# The magnetic field of a moving nonmagnetic core

A rigid atomic core with equal spin-up and spin-down densities moves through a spin-polarised electron gas. Each spin's exchange-correlation potential changes by its own amount, because the kernel $K_{\sigma\sigma'}$, the second derivative of the exchange-correlation energy with respect to the spin densities $\rho_\sigma$, differs between the spins. Half of any change in the core density $n_c$ goes to each spin, so for a local functional a small displacement $u$ splits the two potentials, per unit displacement, by

$$\Delta=\tfrac12\,(K_{\uparrow\uparrow}-K_{\downarrow\downarrow})\,\frac{\partial n_c}{\partial u}.$$

The map shows the first factor for a one-dimensional model metal, whose polarisation is induced by an applied field. The dashed path runs outward from the core centre, with the valence gas taken as uniform and held fixed.

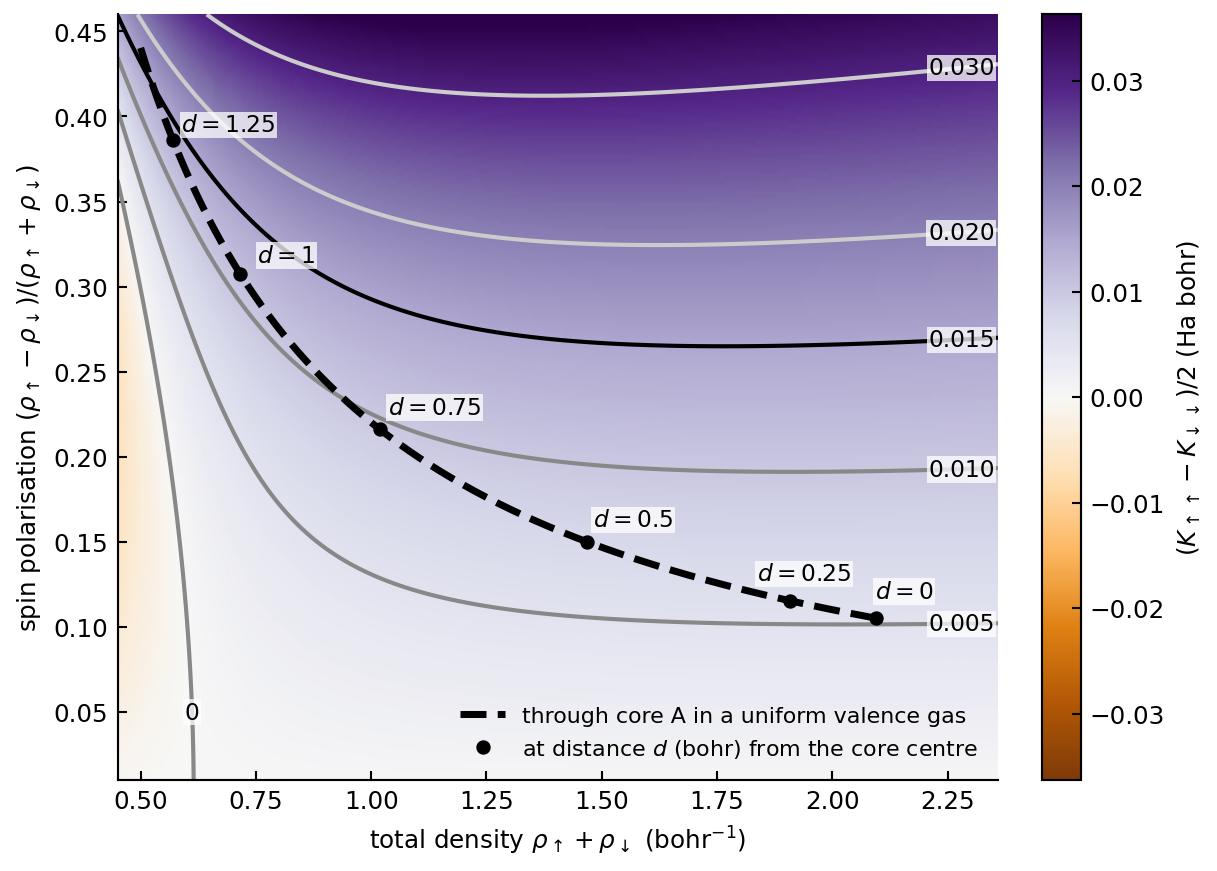

The second factor is hidden in the horizontal axis. At its left end the dashed path reaches the bare valence density, so the distance of a marker from that end, measured along the axis, is $n_c$. The core is a Gaussian of width 0.5 bohr, and its slope has the magnitude $d\,n_c/(0.5)^2=4d\,n_c$.

Take $d=0.75$. The core density is $1.02-0.50=0.52$ bohr$^{-1}$ and the slope $4\times0.75\times0.52\approx1.56$ bohr$^{-2}$. Multiply this by the kernel factor, read from the contour that passes just above the marker. You should find $|\Delta|\approx0.015$ Ha/bohr.

Now repeat the estimate at $d=0.5$, where the Gaussian is steepest. The slope is about a quarter larger, yet $|\Delta|$ comes out the same within reading accuracy: compare where the two markers lie between the contours. At $d=0$ the kernel factor is finite, but the slope vanishes and $\Delta$ with it.

The sign follows from the motion. Ahead of the core $n_c$ grows, so $\Delta>0$ and the majority spin is raised in energy relative to the minority; behind the core the order is reversed. The moving core therefore carries a field of two opposite lobes, although it has no moment of its own.